# Metal yield of reversible transmetalation with competing desorption

## The scheme I am solving

A Cu(dmap)$_2$ molecule (dmap = dimethylamino-2-propoxide) sits on a weakly binding oxide while ZnEt$_2$ is supplied. I want the probability that its copper atom ends up as metal and not back in the gas. As the premise of the model I take the exchange and elimination

$$\mathrm{Cu(dmap)_2+ZnEt_2\rightleftharpoons CuEt_2+Zn(dmap)_2},\qquad \mathrm{CuEt_2\rightarrow Cu+C_4H_{10}} .$$

I lump the two ligand transfers into one step. That leaves two adsorbed states and two final ones:

- $A$: the original adsorbed complex, Cu(dmap)$_2$;
- $B$: the exchanged state, CuEt$_2$ with its zinc coproduct still beside it;
- $M$: copper metal;
- $G$: the original complex, desorbed and swept away.

The allowed steps are

$$A\xrightarrow{k_1}B,\qquad B\xrightarrow{k_{-1}}A,\qquad B\xrightarrow{k_2}M,\qquad A\xrightarrow{k_d}G .$$

All four coefficients are positive first-order rates, in s$^{-1}$. The constant ZnEt$_2$ supply is absorbed into $k_1$. The reverse step is first order because the coproduct stays next to the copper until elimination. $M$ and $G$ are final: metal does not leave, and a desorbed complex does not return.

I define the yield $Y$ as the fraction of complexes, all starting in $A$ when the ZnEt$_2$ exposure begins, that eventually reach $M$. The claim is

$$\boxed{Y=\frac{k_1k_2}{k_1k_2+k_d\,(k_{-1}+k_2)}}$$

I derive it twice. The first route solves for populations in time. The second follows one complex from jump to jump and does not use the time solution.

## Derivation 1: populations in time

Let $A(t)$, $B(t)$, $M(t)$ and $G(t)$ be the fractions of the initial complexes in each state. The rate equations are

$$\dot A=-(k_1+k_d)A+k_{-1}B,$$

$$\dot B=k_1A-(k_{-1}+k_2)B,$$

$$\dot M=k_2B,\qquad \dot G=k_dA,$$

with $A(0)=1$ and $B(0)=M(0)=G(0)=0$. Their right-hand sides add to zero, so $A+B+M+G=1$ at every time.

**Eliminating $A$.** I write $a=k_1+k_d$ and $b=k_{-1}+k_2$ for the total exit rates. The second equation gives $k_1A=\dot B+bB$. Differentiating it and inserting the first equation,

$$\ddot B=k_1\dot A-b\dot B=-a(\dot B+bB)+k_1k_{-1}B-b\dot B .$$

Collecting terms,

$$\ddot B+(a+b)\dot B+\Delta B=0,\qquad \Delta=ab-k_1k_{-1}.$$

Multiplying out the product $ab$, the term $k_1k_{-1}$ cancels:

$$\Delta=(k_1+k_d)(k_{-1}+k_2)-k_1k_{-1}=k_1k_2+k_d(k_{-1}+k_2).$$

This is already the denominator of the claim. The cancelled term is the round trip $A\to B\to A$, which by itself consumes no complex.

**Decay rates.** Inserting $B\propto e^{-\lambda t}$ gives $\lambda^2-(a+b)\lambda+\Delta=0$, hence

$$\lambda_\pm=\frac{a+b\pm\sqrt{(a+b)^2-4\Delta}}{2}.$$

The quantity under the root equals $(a-b)^2+4k_1k_{-1}$, which is positive. So the two rates are real and distinct. Their sum $a+b$ and product $\Delta$ are positive, so both rates are positive and every adsorbed population decays.

**Fixing the amplitudes.** The initial conditions are $B(0)=0$ and $\dot B(0)=k_1$. They give

$$B(t)=\frac{k_1}{\lambda_+-\lambda_-}\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right).$$

From $k_1A=\dot B+bB$ I also get

$$A(t)=\frac{(b-\lambda_-)e^{-\lambda_-t}-(b-\lambda_+)e^{-\lambda_+t}}{\lambda_+-\lambda_-},$$

which returns $A(0)=1$.

**Collecting the metal.** Integrating $\dot M=k_2B$ from zero to $t$,

$$M(t)=\frac{k_1k_2}{\lambda_+-\lambda_-}\left[\frac{1-e^{-\lambda_-t}}{\lambda_-}-\frac{1-e^{-\lambda_+t}}{\lambda_+}\right].$$

As $t\to\infty$ the exponentials vanish. The bracket becomes $1/\lambda_--1/\lambda_+=(\lambda_+-\lambda_-)/(\lambda_+\lambda_-)$, so

$$Y=M(\infty)=\frac{k_1k_2}{\lambda_+\lambda_-}=\frac{k_1k_2}{\Delta}.$$

This is the boxed result.

The same solution tells me how long the exposure must last. Dividing $M(t)$ by $Y$ and using $\lambda_+\lambda_-=\Delta$,

$$1-\frac{M(t)}{Y}=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.$$

I will use this relation below.

## Derivation 2: one complex, jump by jump

Now I forget the populations and follow a single complex. I need the odds at each exit, then a sum over all histories that end in metal.

**Odds at an exit.** A complex in $A$ has two competing exits with constant rates. The probability that neither has occurred by time $t$ after entry is $e^{-(k_1+k_d)t}$. The probability that exchange is the exit taken is therefore

$$p=\int_0^\infty k_1e^{-(k_1+k_d)t}\,dt=\frac{k_1}{k_1+k_d}.$$

Desorption takes the remaining $1-p$. By the same integral, a complex in $B$ eliminates to metal with probability

$$q=\frac{k_2}{k_{-1}+k_2}$$

and returns to $A$ with probability $1-q$.

**Listing the histories.** A history that ends in metal starts in $A$, makes $n$ round trips $A\to B\to A$, then goes $A\to B\to M$. Here $n=0,1,2,\dots$. Constant rates carry no memory, so the odds are fresh at each visit and the probabilities multiply:

$$P_n=\left[p(1-q)\right]^n\,pq .$$

Histories with different $n$ exclude one another, and every history ending in metal has some finite $n$. So the yield is their sum. Since $0<p(1-q)<1$, the geometric series converges:

$$Y=\sum_{n=0}^{\infty}P_n=\frac{pq}{1-p(1-q)} .$$

**Returning to rates.** I multiply numerator and denominator by $(k_1+k_d)(k_{-1}+k_2)$. The numerator becomes $k_1k_2$. The denominator becomes

$$(k_1+k_d)(k_{-1}+k_2)-k_1k_{-1}=k_1k_2+k_d(k_{-1}+k_2),$$

and the boxed result follows again.

**Counting the exchanges.** This route also gives the mean number of forward exchanges per complex. At least $n+1$ of them occur with probability $p[p(1-q)]^n$. Summing these tail probabilities over $n$ gives the mean,

$$N=\frac{p}{1-p(1-q)}=\frac{k_1(k_{-1}+k_2)}{\Delta}.$$

Each exchange leads directly to metal with probability $q$, so $Y=Nq$. A large number of exchanges is thus compatible with a small yield when $q$ is small.

## Reading the formula

Dividing numerator and denominator by $k_{-1}+k_2$ gives a two-channel competition:

$$Y=\frac{k_\mathrm{eff}}{k_\mathrm{eff}+k_d},\qquad k_\mathrm{eff}=\frac{k_1k_2}{k_{-1}+k_2}=k_1q .$$

The effective rate is the exchange rate times the chance that an exchange is completed by elimination. A steady-state treatment of $B$ gives this form too: setting $\dot B=0$ gives $B=k_1A/(k_{-1}+k_2)$, and the ratio of metal formation to desorption is then $k_\mathrm{eff}/k_d$. I did not need that assumption. Integrating the true $\dot B$ over all time gives $B(\infty)-B(0)=0$, so the *time-integrated* populations obey the same ratio for any positive rates.

The time courses differ, however. From the rate equations, $M(t)$ starts as $k_1k_2t^2/2$, because $B$ must first fill. The steady-state treatment makes it start as $k_\mathrm{eff}t$. The agreement concerns the final yield.

Four limits, each with the other rates held fixed:

- $k_d\to0$ gives $Y\to1$. Reversibility alone loses no copper; it delays elimination.
- $k_{-1}\to0$ gives $Y\to k_1/(k_1+k_d)$, the yield of irreversible exchange.
- $k_2\to\infty$ gives the same value. Fast elimination cannot rescue a complex that desorbs before its first exchange.
- $k_1\to\infty$ gives $Y\to1$. A returning complex is exchanged again before it can desorb.

For small changes I differentiate with respect to the logarithms of the rates:

$$\frac{\partial Y}{\partial\ln k_1}=-\frac{\partial Y}{\partial\ln k_d}=Y(1-Y),$$

$$\frac{\partial Y}{\partial\ln k_2}=-\frac{\partial Y}{\partial\ln k_{-1}}=Y(1-Y)\,\frac{k_{-1}}{k_{-1}+k_2}.$$

The four derivatives add to zero, as they must: multiplying all rates by one factor changes the clock and leaves the yield alone. The second line also shows that $k_2$ has less leverage than $k_1$, since its extra factor is below one.

## A worked model

I set the temperature to 400 K and assume $k_1=$ 4 s$^{-1}$, $k_{-1}=$ 6 s$^{-1}$ and $k_2=$ 2 s$^{-1}$. For desorption I assume an Arrhenius law,

$$k_d=\nu\,e^{-E_d/k_BT},$$

with an assumed prefactor $\nu=$ 10¹³ s$^{-1}$ and an assumed barrier $E_d=$ 1.05 eV. These are parameters of a model, so the numbers below belong to the model and not to a measured copper process.

The desorption rate is 0.590 s$^{-1}$ and the effective metal-forming rate is 1 s$^{-1}$. The yield is

$Y=$ 0.629.

The exit odds are $p=$ 0.872 and $q=$ 0.250. A complex undergoes 2.52 forward exchanges on average, so the reverse step is well travelled in this model.

**Exposure time.** The two decay rates are $\lambda_-=$ 1.11 s$^{-1}$ and $\lambda_+=$ 11.5 s$^{-1}$. Setting the relative shortfall $1-M/Y$ to 0.01 gives an exposure of 4.25 s. If ZnEt$_2$ is then removed and the other rates stay the same, copper still in $B$ can eliminate but a complex back in $A$ can no longer re-enter $B$. The final yield therefore lies between $M$ at that moment and $Y$.

**Loss before the exposure.** The clock for $Y$ starts when ZnEt$_2$ arrives. During a preceding purge of length $t_p$ the complex has desorption as its one exit, so a fraction $e^{-k_dt_p}$ survives. Per complex present at the start of the purge, the yield is

$$Y_\mathrm{cycle}=e^{-k_dt_p}\,Y .$$

For a purge of 1 s this is 0.349. On a weakly binding surface the purge and the exchange step draw on the same desorption rate, so I must count both losses.

How strongly must the complex bind before the purge stops mattering? The plot shows $Y$ and $Y_\mathrm{cycle}$ against the desorption barrier for a purge of 1 s at 400 K, with $k_1=$ 4 s$^{-1}$, $k_{-1}=$ 6 s$^{-1}$, $k_2=$ 2 s$^{-1}$ and $\nu=$ 10¹³ s$^{-1}$ held fixed. The purge shifts the rise to higher barriers and costs a large part of the yield at 1.05 eV, but the two curves merge near one when binding is strong.

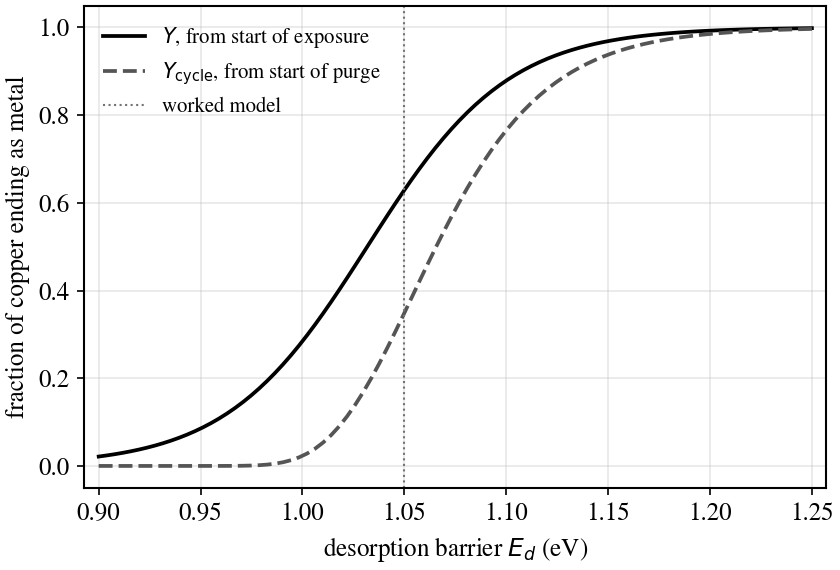

**Dependence on binding.** Putting the Arrhenius law into the two-channel form gives a logistic curve in the desorption barrier:

$$Y=\frac{1}{1+e^{-(E_d-E_{1/2})/k_BT}},\qquad E_{1/2}=k_BT\ln\frac{\nu}{k_\mathrm{eff}} .$$

Half the complexes become metal at $E_{1/2}=$ 1.03 eV. The yield rises from $1/10$ to $9/10$ over a barrier interval $2k_BT\ln9$, here 0.151 eV. With the other parameters unchanged, three assumed barriers give:

| $E_d$ (eV) | $k_d$ (s$^{-1}$) | $Y$ |
|---|---:|---:|
| 0.95 | 10.7 | 0.0853 |
| 1.05 | 0.590 | 0.629 |
| 1.15 | 0.0324 | 0.969 |

**Contrast between two surfaces.** Let surfaces $s$ and $w$ differ in desorption alone, with $k_{d,w}>k_{d,s}$. Their yield ratio is

$$\frac{Y_s}{Y_w}=\frac{k_\mathrm{eff}+k_{d,w}}{k_\mathrm{eff}+k_{d,s}} .$$

For the last and first table rows it is 11.4. Its derivative with respect to $k_\mathrm{eff}$ has the sign of $k_{d,s}-k_{d,w}$, which is negative. Faster metal formation thus raises both yields and lowers their contrast. The bound approached as $k_\mathrm{eff}\to0$ is $k_{d,w}/k_{d,s}=$ 331, but there both yields vanish.

**Which rate to raise.** Suppose I want $Y=9/10$ at the middle barrier. Solving the boxed result for the exchange rate,

$$k_1=\frac{k_d(k_{-1}+k_2)}{k_2}\,\frac{Y}{1-Y},$$

which requires 21.2 s$^{-1}$. Raising $k_2$ alone cannot reach the target: the yield increases with $k_2$ towards $k_1/(k_1+k_d)=$ 0.872, which is below $9/10$.

## What each route assumes

**Common to both.** Each complex starts in $A$. The exits are the four listed, $M$ and $G$ are final, and complexes do not influence one another's rates. ZnEt$_2$ is supplied until the adsorbed states are empty. These premises define the yield being computed.

The starting state matters. A complex that starts in $B$ either eliminates at once or returns to $A$ and begins again, so

$$Y_B=q+(1-q)Y=\frac{k_2(k_1+k_d)}{\Delta}.$$

In the worked model $Y_B=$ 0.722, larger than $Y$.

The restriction of desorption to $A$ matters too. If $B$ could also desorb, at rate $k_x$, its total exit rate would be $k_{-1}+k_2+k_x$. Repeating the path sum with the new odds gives

$$Y_x=\frac{k_1k_2}{k_1(k_2+k_x)+k_d(k_{-1}+k_2+k_x)},$$

which returns to the boxed result for $k_x=0$ and is smaller for $k_x>0$.

**Derivation 1** assumes linear rate equations with coefficients constant in time. In return it gives the whole curve $M(t)$ and the required exposure. Its populations are averages over many complexes, or equivalently probabilities for one.

**Derivation 2** assumes less about time. Its path sum needs the same $p$ and $q$ at every visit, independent of earlier history, and an eventual exit from each visit. How long a visit lasts does not enter. For example, let both exit rates from $A$ carry a common positive factor $g(t)$, where $t$ is the time since entry and $\int_0^\infty g\,dt$ diverges. With $\Gamma(t)=\int_0^t g\,dt'$,

$$\int_0^\infty k_1g\,e^{-(k_1+k_d)\Gamma}\,dt=\int_0^\infty k_1e^{-(k_1+k_d)\Gamma}\,d\Gamma=\frac{k_1}{k_1+k_d}.$$

The odds $p$ are unchanged, and so is $Y$, although the population equations of Derivation 1 no longer hold with constant coefficients. The price is that the path sum gives no exposure time.

**Unequal sites.** Both routes use one set of rates for every complex. If each complex stays on its own site and sites differ in $k_d$, I apply the formula site by site and then average the yields. Averaging $k_d$ first gives a different answer, because

$$\frac{\partial^2Y}{\partial k_d^2}=\frac{2k_\mathrm{eff}}{(k_\mathrm{eff}+k_d)^3}>0,$$

so $Y$ is convex in $k_d$ and the average yield exceeds the yield at the average rate. For equal numbers of complexes on sites with the first and last barriers of the table, the average yield is 0.527, whereas the averaged desorption rate would give 0.157. The loss is concentrated on the weak sites, and a single mean rate wrongly spreads it over the strong ones.